# Thermal smoothing of a periodic chip pattern in a flash

A periodic oxide pattern makes a wafer absorb flash light unevenly. The surface temperature then carries a ripple, which lateral heat flow smooths. This page derives the ripple, uses it to infer two thermal parameters from two readings, carries the reading errors through to the result, and checks the fit with a third reading.

## The problem

A model silicon carbide wafer carries an oxide pattern of period 500 µm. A flash lasting 1 ms is switched on at $t=0$ and stays constant until it ends. The absorbed flux is

$$q(x)=q_0+q_1\cos Kx,\qquad K=\frac{2\pi}{p},\qquad q_0\ge q_1>0,$$

with $q_1$ = 10000 W/cm². The amplitude $\theta$ is the coefficient of $\cos Kx$ in the surface temperature, which is half the difference between the hottest and the coolest line.

The following readings are made for this exercise and rounded to one decimal.

| Reading | Time (ms) | Amplitude (K) | Use |
|---|---|---|---|
| 1 | 0.1 | 53.6 | fit |
| 2 | 0.3 | 76.3 | check |
| 3 | 1 | 87.8 | fit |

Each amplitude has an independent standard error of 0.5 K. The flux $q_1$ has a relative standard error of 2 %, independent of the readings and common to all three times. Period and times are taken as error-free.

**Find** the thermal conductivity $k$, the diffusivity $D$ and the volumetric heat capacity $C=k/D$, with their standard errors.

**Premises.** The wafer is a half-space $z\ge 0$ with constant, isotropic $k$ and $D$. The light is absorbed at $z=0$. The oxide has neither heat capacity nor thermal resistance, and the surface loses no heat to the outside. The wafer starts at a uniform temperature.

## Forward model

The heat equation is linear, so the flux $q_0$ produces a laterally uniform temperature rise, and $q_1\cos Kx$ produces a separate term $\theta(z,t)\cos Kx$. Inserting this term gives

$$\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial z^2}-K^2\theta\right),\qquad -k\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=q_1,\qquad \theta(z,0)=0,$$

with $\theta\to0$ at great depth.

Consider first a short pulse that deposits energy $Q\cos Kx$ per area. After a time $\tau$ its amplitude is

$$\frac{Q}{C\sqrt{\pi D\tau}}\;e^{-z^2/(4D\tau)}\;e^{-DK^2\tau}.$$

The first two factors describe one-dimensional spreading into the half-space: their integral over depth, multiplied by $C$, is $Q$. The last factor is the decay by lateral flow between hot and cool lines.

A constant flux is a sequence of pulses $Q=q_1\,d\tau$. With $C=k/D$, the sum at $z=0$ is

$$\theta(t)=\frac{q_1}{k}\sqrt{\frac{D}{\pi}}\int_0^t\frac{e^{-DK^2\tau}}{\sqrt{\tau}}\,d\tau .$$

The substitution $v=K\sqrt{D\tau}$ gives $d\tau/\sqrt\tau=2\,dv/(K\sqrt D)$, and therefore

$$\boxed{\;\theta(t)=\frac{q_1}{kK}\,\operatorname{erf}(s),\qquad s=K\sqrt{Dt}\;}$$

The two limits show what each regime can reveal:

- **Coarse pattern or early time, $s\to0$.** Since $\operatorname{erf}(s)\to 2s/\sqrt\pi$, the amplitude becomes $2q_1\sqrt{Dt/\pi}/k$. This is the local one-dimensional response, and it contains the parameters only as $\sqrt D/k$.
- **Fine pattern or late time, $s\to\infty$.** The amplitude saturates at $q_1/(kK)$, which contains $k$ alone.

Readings that all lie in the same limit cannot give both parameters. One reading in each limit can.

## Inversion

Number the values of $s$ like the readings, and let $m=\sqrt{t_3/t_1}$, so that $s_3=ms_1$. The ratio of the fitted readings is free of $q_1$ and $k$:

$$R=\frac{\theta_1}{\theta_3}=\frac{\operatorname{erf}(s_1)}{\operatorname{erf}(ms_1)} .$$

**Does this equation have one solution?** Define the logarithmic slope

$$g(s)=\frac{d\ln\operatorname{erf}(s)}{d\ln s}=\frac{2s\,e^{-s^2}}{\sqrt\pi\,\operatorname{erf}(s)}=\left[\int_0^1 e^{s^2(1-v^2)}\,dv\right]^{-1}.$$

The last form follows on writing the error function as an integral and scaling its variable by $s$. The integrand grows with $s$ for every $v<1$, so $g$ falls steadily, from 1 at $s=0$ towards 0. Hence, for $m>1$,

$$\frac{d\ln R}{d\ln s_1}=g(s_1)-g(ms_1)>0 .$$

The ratio rises steadily from $1/m$ to 1, and each $R$ between these bounds belongs to one $s_1$. Here $1/m$ = 0.316 and $R$ = 0.610, so a unique solution exists.

**Solve.** A numerical root search gives $s_1$ = 0.603, and thus $s_3$ = 1.91. The parameters follow from

$$D=\frac{s_1^2}{K^2t_1},\qquad k=\frac{q_1}{K\theta_3}\operatorname{erf}(s_3),\qquad C=\frac kD .$$

Their values are

- $D$ = 0.230 cm²/s,
- $k$ = 90.0 W/(m K),
- $C$ = 3.91 J/(cm³ K).

These are parameters of the model wafer, inferred from invented readings. They are not material data for silicon carbide.

At the end of the flash $\operatorname{erf}(s_3)$ = 0.993, which is the fraction of the saturated amplitude reached. Relative to the local one-dimensional response, lateral flow has reduced the ripple by the factor

$$S=\frac{\sqrt\pi\,\operatorname{erf}(s_3)}{2s_3},$$

which equals 0.462.

When does lateral flow take over from the local response? The ripple amplitude is plotted against time during the flash, together with its two limits, for a period of 500 µm, a flux amplitude $q_1$ of 10000 W/cm² and the inferred $k$ and $D$. The full result follows the local response at first, bends away from it near the crossing of the two limits at 0.22 ms, and has almost reached the saturated amplitude at the end of the flash, so the two fitted readings lie on either side of the crossover.

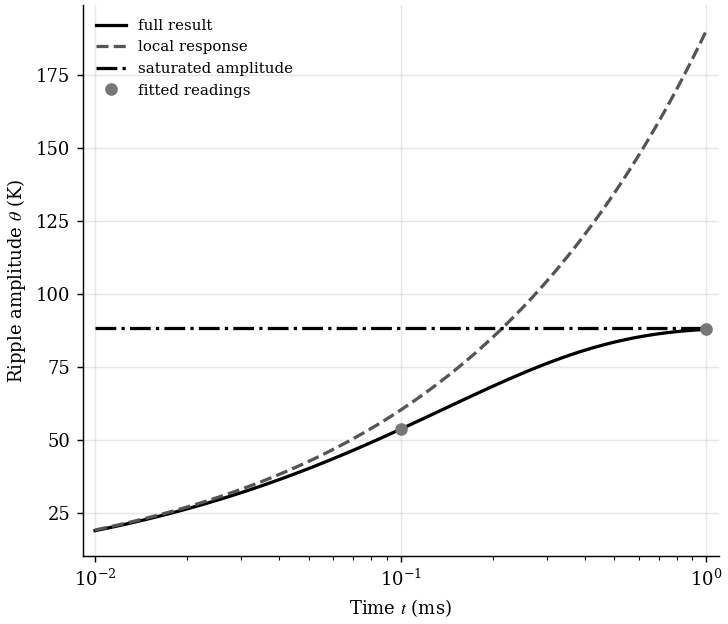

## How the data errors carry through

Let $\varepsilon_i=\delta\theta_i/\theta_i$ and $\varepsilon_q=\delta q_1/q_1$ be small relative errors, treated to first order. Write $g_i=g(s_i)$. Because the times are error-free, all $s_i$ share the same relative error. The slope of $R$ gives

$$\delta\ln s=\frac{\varepsilon_1-\varepsilon_3}{g_1-g_3}.$$

**Diffusivity.** Since $D\propto s_1^2$,

$$\delta\ln D=\frac{2(\varepsilon_1-\varepsilon_3)}{g_1-g_3}.$$

**Conductivity.** The logarithm of the formula for $k$ gives

$$\delta\ln k=\varepsilon_q-\varepsilon_3+g_3\,\delta\ln s=\varepsilon_q+\frac{g_3\varepsilon_1-g_1\varepsilon_3}{g_1-g_3}.$$

**Heat capacity.** Errors of $k$ and $D$ share the same readings, so they must be subtracted before squaring:

$$\delta\ln C=\delta\ln k-\delta\ln D=\varepsilon_q+\frac{-(2-g_3)\varepsilon_1+(2-g_1)\varepsilon_3}{g_1-g_3}.$$

For independent errors, the squared standard error is the sum of the squared terms. Let $u_1$, $u_3$ and $u_q$ be the relative standard errors of $\theta_1$, $\theta_3$ and $q_1$. Then

$$u_D=\frac{2\sqrt{u_1^2+u_3^2}}{g_1-g_3},\qquad
u_k=\sqrt{u_q^2+\frac{g_3^2u_1^2+g_1^2u_3^2}{(g_1-g_3)^2}},$$

$$u_C=\sqrt{u_q^2+\frac{(2-g_3)^2u_1^2+(2-g_1)^2u_3^2}{(g_1-g_3)^2}} .$$

With $g_1$ = 0.780 and $g_3$ = 0.0571, the results are

| Parameter | Value | Standard error | Relative error (%) |
|---|---|---|---|
| $D$ (cm²/s) | 0.230 | 0.007 | 3.0 |
| $k$ (W/(m K)) | 90.0 | 1.9 | 2.1 |
| $C$ (J/(cm³ K)) | 3.91 | 0.13 | 3.3 |

The error formulas have three consequences for planning a measurement:

1. **A wrong flux calibration leaves $D$ unchanged.** The error $\varepsilon_q$ enters $k$ and $C$ with weight one and is absent from $D$.
2. **A common gain error of the thermometer also leaves $D$ unchanged.** Setting $\varepsilon_1=\varepsilon_3=\gamma$ gives $\delta\ln D=0$ and a contribution $-\gamma$ to $\delta\ln k$.
3. **The two times must not both lie deep in the same limit.** If both readings lie in the coarse limit, both slopes approach 1. If both lie in the fine limit, both approach 0. In either case $g_1-g_3\to0$, and the error of $D$ diverges at fixed, independent relative reading errors.

## Check with the unused reading

The fitted model predicts the second amplitude as

$$\theta_2^{\rm pred}=\theta_3\,\frac{\operatorname{erf}(s_2)}{\operatorname{erf}(s_3)},\qquad s_2=s_1\sqrt{t_2/t_1}.$$

Its relative error follows from the same $\delta\ln s$:

$$\delta\ln\theta_2^{\rm pred}=w\,\varepsilon_1+(1-w)\,\varepsilon_3,\qquad w=\frac{g_2-g_3}{g_1-g_3}.$$

Here $w$ = 0.557. The prediction is 76.1 K with a standard error of 0.4 K. The reading is 76.3 K, so the difference, reading minus prediction, is 0.23 K. The standard error of this difference combines the prediction error with the reading error and amounts to 0.67 K. The difference lies within it, so this reading gives no reason to reject the model. The check does not test $q_1$, which cancels from the prediction.

## Is the wafer thick enough?

Let the model wafer have thickness $L$ = 350 µm and an insulated rear face. Reflections at the two faces act as image sources at distances $2nL$, with $n=1,2,\dots$, on both sides. Each pair adds to the surface amplitude

$$\frac{2q_1}{k}\sqrt{\frac D\pi}\int_0^t\frac{e^{-DK^2\tau-n^2L^2/(D\tau)}}{\sqrt\tau}\,d\tau .$$

The integrand is positive, so extending the upper limit to infinity gives an upper bound, $2q_1e^{-2nKL}/(kK)$. Summing the geometric series over $n$ yields

$$0<\Delta\theta<\frac{q_1}{kK}\left[\coth(KL)-1\right].$$

With the inferred $k$, the bound is 0.027 K. This is less than a tenth of the standard error of one reading, so the half-space premise is consistent with the fitted ripple. The bound concerns the ripple alone; the uniform temperature rise caused by $q_0$ does not enter the inversion.